OXIDE EXPANSION AT A POLYSILICON GATE SIDEWALL: RESPONSE TO CHANGED CONDITIONS

Question

A flat polysilicon gate sidewall carries an oxide film and oxidises further. One condition is changed at a time: oxidant supply, reaction coefficient, film thickness, oxidant count per silicon atom, voids in the polysilicon, oxide density. In which direction, and by what factor, do the silicon face and the oxide respond?

Conventions and premises

n = unit normal from silicon into oxide.
C = oxidant concentration in the oxide at the silicon face.
k = reaction coefficient; kC molecules react per unit interface area and time.
N = oxidant molecules bound per unit volume of new oxide.
b = oxide volume formed per unit volume of silicon consumed.
v = speed at which the interface enters the silicon, so its velocity is −v n.
u = speed of the oxide along +n, measured in the frame of the silicon.
g = kC/N = oxide thickness formed per unit time.

– Silicon is at rest.
– The sidewall is flat, and the oxide does not stretch along it. All expansion goes along n.
– Oxide keeps its density after it has formed, and none leaves the outer surface. The film then moves as a rigid slab at speed u.

Velocity condition

Take unit area and a time dt.

1. Reacted oxidant: kC dt molecules.
2. New oxide: thickness kC dt/N.
3. Silicon consumed: thickness kC dt/(bN). The interface recedes by this amount.
4. The new oxide fills the vacated layer v dt. The remainder pushes the older oxide outward by u dt. Hence u + v = g.

Result:

v = kC/(bN)
u = (1 − 1/b) kC/N

Frames: relative to the silicon the oxide moves at u. Relative to the moving interface it moves at u + v = kC/N. A solver on a mesh fixed to the silicon therefore takes −v as the normal speed of the front and +u as the normal velocity of the oxide at that front.

Two ratios follow at once:

u/v = b − 1
v/g = 1/b

The split between inward and outward motion depends on b alone. The factors k, C and N set the pace.

Closing the model: what is C?

C is not a free setting when the sidewall is exposed to a gas. Further premises:

– The concentration C_s at the outer oxide surface is fixed.
– Oxidant diffuses through thickness X with constant diffusivity D.
– The flux is uniform across the film and equals the reaction rate; changes in the stored, dissolved oxidant are left out of the balance.

Then D(C_s − C)/X = kC, so

C = C_s/(1 + κ), with κ = kX/D
g = (kC_s/N)/(1 + κ)

κ compares the diffusion resistance X/D with the reaction resistance 1/k.

Base case

Model gate with assumed parameters:

k = 8 × 10⁻⁴ cm/s
D = 8 × 10⁻⁹ cm²/s
C_s = 5 × 10¹⁶ cm⁻³
N = 2.2 × 10²² cm⁻³
b = 2.25

Film thickness at the instant considered: X = 20 nm. All numbers below belong to this model.

κ = 0.200
C/C_s = 0.833
g = 0.909 nm per minute
v = 0.404 nm per minute, into the silicon
u = 0.505 nm per minute, outward

Small changes: the rule for reasoning

For a small relative change of one quantity, the others in the formula being fixed:

– C up: v and u rise by the same relative amount.
– N up: v and u fall by the same relative amount.
– b up: v falls by that relative amount; u rises by 1/(b − 1) times it.
– k up at fixed C_s, X and D: v and u rise by 1/(1 + κ) times it, because C falls while k rises.

The factor 1/(b − 1) follows from (b/u) du/db = (1/b)/(1 − 1/b). In the base case it is 0.800. The factor 1/(1 + κ) is 0.833.

The changes below are finite, so each gets its full ratio. A prime marks the changed value.

Change 1: surface concentration C_s doubled

Reasoning. The flux balance is linear in C and C_s. Doubling C_s at fixed X doubles C. No volume ratio changes. Both speeds rise, and the split stays the same.

Calculation.
v′/v = u′/u = 2
v′ = 0.808 nm per minute
u′ = 1.01 nm per minute

If the dissolved concentration obeys Henry's law, doubling the oxidant partial pressure at fixed temperature produces this change.

Change 2: reaction coefficient k doubled

Reasoning. At fixed C both speeds would double. But C_s is what is fixed. A faster reaction draws more flux, which needs a steeper profile, which lowers C. The response is positive and smaller than a doubling. The split stays the same.

Calculation. κ doubles with k:
v′/v = u′/u = 2(1 + κ)/(1 + 2κ) = 1.71
v′ = 0.693 nm per minute
u′ = 0.866 nm per minute

Limits of the ratio: 2 for κ → 0 (reaction controls), 1 for κ → ∞ (diffusion controls).

Change 3: thicker film, X = 60 nm

Reasoning. X does not appear in the velocity condition. It acts through C. A longer path lowers the flux for a given C_s, so C falls and both speeds fall. The reaction resistance is unchanged, so the speeds fall by less than the thickness ratio suggests.

Calculation. With κ′ = kX′/D = 0.600:
v′/v = u′/u = (1 + κ)/(1 + κ′) = 0.750
Inverse thickness ratio for comparison: X/X′ = 0.333
v′ = 0.303 nm per minute
u′ = 0.379 nm per minute

Change 4: two oxidant molecules per silicon atom instead of one

The reactions Si + O₂ → SiO₂ and Si + 2 H₂O → SiO₂ + 2 H₂ differ in this count. Here the count alone is changed; k, D and C_s keep their base values.

Reasoning. The same oxide volume now binds twice as many molecules, so N doubles. The molecular flux kC is unchanged, because N does not enter the flux balance. Each molecule makes half as much oxide. Both speeds halve. The solid volumes are the same, so b and the split stay.

Calculation.
v′/v = u′/u = 1/2
v′ = 0.202 nm per minute
u′ = 0.253 nm per minute

Change 5: voids in the polysilicon, volume fraction p = 0.1

Premises for this change: the voids are spread evenly, the new oxide fills them, and k per unit area of the averaged flat interface is unchanged.

Reasoning. A unit volume of porous polysilicon holds 1 − p of solid silicon and yields b(1 − p) of oxide. The effective expansion ratio is smaller. Oxide forms at the same rate g, since neither kC nor N has changed. Less silicon per swept volume means that the face must sweep faster. More of the new oxide fits into the space it vacates, so less is pushed outward. The speeds move in opposite directions.

Calculation. Replace b by b′ = b(1 − p) = 2.02:
v′/v = 1/(1 − p) = 1.11
u′/u = 1 − p/[(1 − p)(b − 1)] = 0.911
v′ = 0.449 nm per minute
u′ = 0.460 nm per minute

Since u + v = g is fixed, the gain in v equals the loss in u: 0.0449 nm per minute.

The sign of u can change. At p = 1 − 1/b = 0.556 the oxide stands still: new oxide exactly fills the swept layer. For a larger void fraction u is negative, and the film follows the receding face.

The inward speed v rises with the void fraction p while the outward speed u falls, plotted here for the base-case k, D, C_s, N and b at X = 20 nm. Their sum g stays level. At p = 0.556, u passes through zero and v equals g.

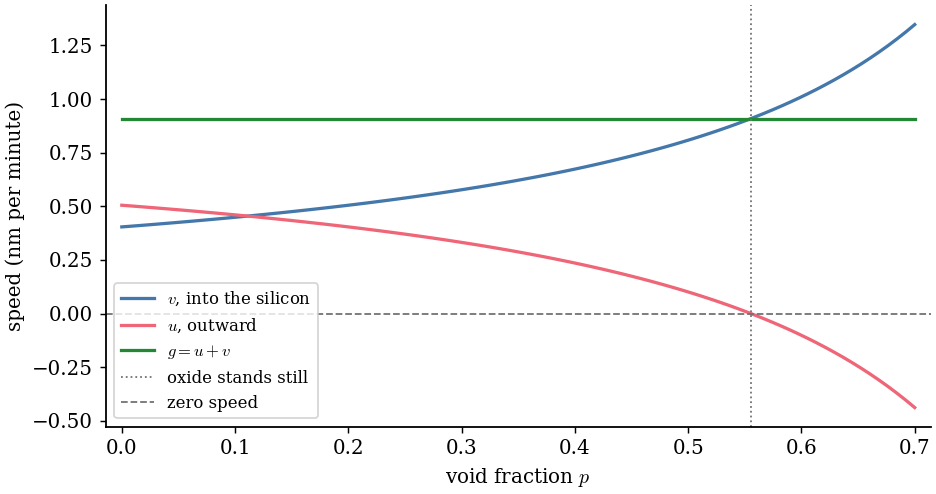

Change 6: less dense oxide, volume per silicon atom larger by a fraction q = 0.05

The silicon and the reaction are unchanged, as are k, D and C_s.

Reasoning. It is tempting to raise b alone and predict a slower interface. But a less dense oxide also binds fewer oxidant molecules per volume. b rises by the factor 1 + q and N falls by the same factor. The product bN counts oxidant molecules per volume of silicon consumed, and that is fixed by the silicon and the stoichiometry. Hence v does not respond. All of the added volume goes outward.

Calculation. With b′ = b(1 + q) and N′ = N/(1 + q):
v′/v = 1
g′/g = 1 + q = 1.05
u′/u = 1 + qb/(b − 1) = 1.09
u′ = 0.551 nm per minute

Changes 5 and 6 both alter b, yet v responds in one and not in the other. In change 5 the silicon side is altered and N is fixed. In change 6 the oxide side is altered and bN is fixed. A prediction from b needs a statement of what is held constant.

Summary of signs

Change: v; u; g
1. C_s doubled: up; up; up
2. k doubled: up; up; up
3. X larger: down; down; down
4. N doubled: down; down; down
5. voids: up; down; unchanged
6. less dense oxide: unchanged; up; up

From instant to finite time

During an oxidation step X grows and g falls, so the added thickness follows from g by integration. Start from X₀ = 20 nm and oxidise for a time t. The film obeys

dX/dt = g = (kC_s/N)/(1 + kX/D)

Set y = 1 + kX/D and a = k²C_s t/(DN). Then y dy integrates to

y² = y₀² + 2a

Added thickness: ΔX = (D/k)[√(y₀² + 2a) − y₀]

Each sidewall loses silicon thickness ΔX/b, and its outer oxide surface moves out by (1 − 1/b)ΔX. These follow from v = g/b and u = (1 − 1/b)g with constant b.

For t = 1200 s:
ΔX = 17.0 nm
silicon lost per sidewall = 7.55 nm
outward shift per sidewall = 9.43 nm

A gate with a silicon width of 100 nm at the start, oxidised equally from both sides, ends with 84.9 nm of silicon.

Change 1 over the full step

Reasoning. Doubling C_s doubles the growth rate at every X. The film passes through the same thicknesses at twice the pace, as if it had oxidised for 2t. Growth slows as X rises, so the added thickness less than doubles.

Calculation. Replace a by 2a:
ΔX′ = 32.1 nm
ΔX′/ΔX = 1.89

The silicon loss and the outward shift change by this same ratio.

Change 5 over the full step

Reasoning. b does not enter dX/dt. The voids leave ΔX as it was and raise the silicon thickness lost by 1/(1 − p).

Calculation.
silicon thickness lost per sidewall = 8.39 nm
final gate width = 83.2 nm
extra narrowing of the gate = 1.68 nm

A changed numerical condition: the time step

Let a solver hold g at its starting value during each time step, then update X.

Reasoning. The true rate falls during the step, so the solver adds too much oxide. A later step starts from a film that is already too thick. The true solution from that point stays above the original one, since two solutions of the same first-order equation with a smooth rate do not cross, and the frozen rate overshoots again. The excess is positive for any number of steps.

Calculation over the same 1200 s:
one step: ΔX = 18.2 nm, excess 1.20 nm
two equal steps: ΔX = 17.5 nm, excess 0.561 nm

The velocity condition divides each excess too: the fraction 1/b appears as silicon consumed in error, the fraction 1 − 1/b as outward displacement in error. With one step the silicon face is too deep by 0.534 nm. The volume balance u + v = g still holds in every step, so a check of that balance does not reveal this error.

Procedure for a new change

1. State what is held fixed: C or C_s, N or bN.
2. Find the new C from the flux balance.
3. Find g = kC/N.
4. Split g: the part g/b goes into the silicon, the part (1 − 1/b)g goes outward.
5. For a finite time, integrate g before splitting if b is constant.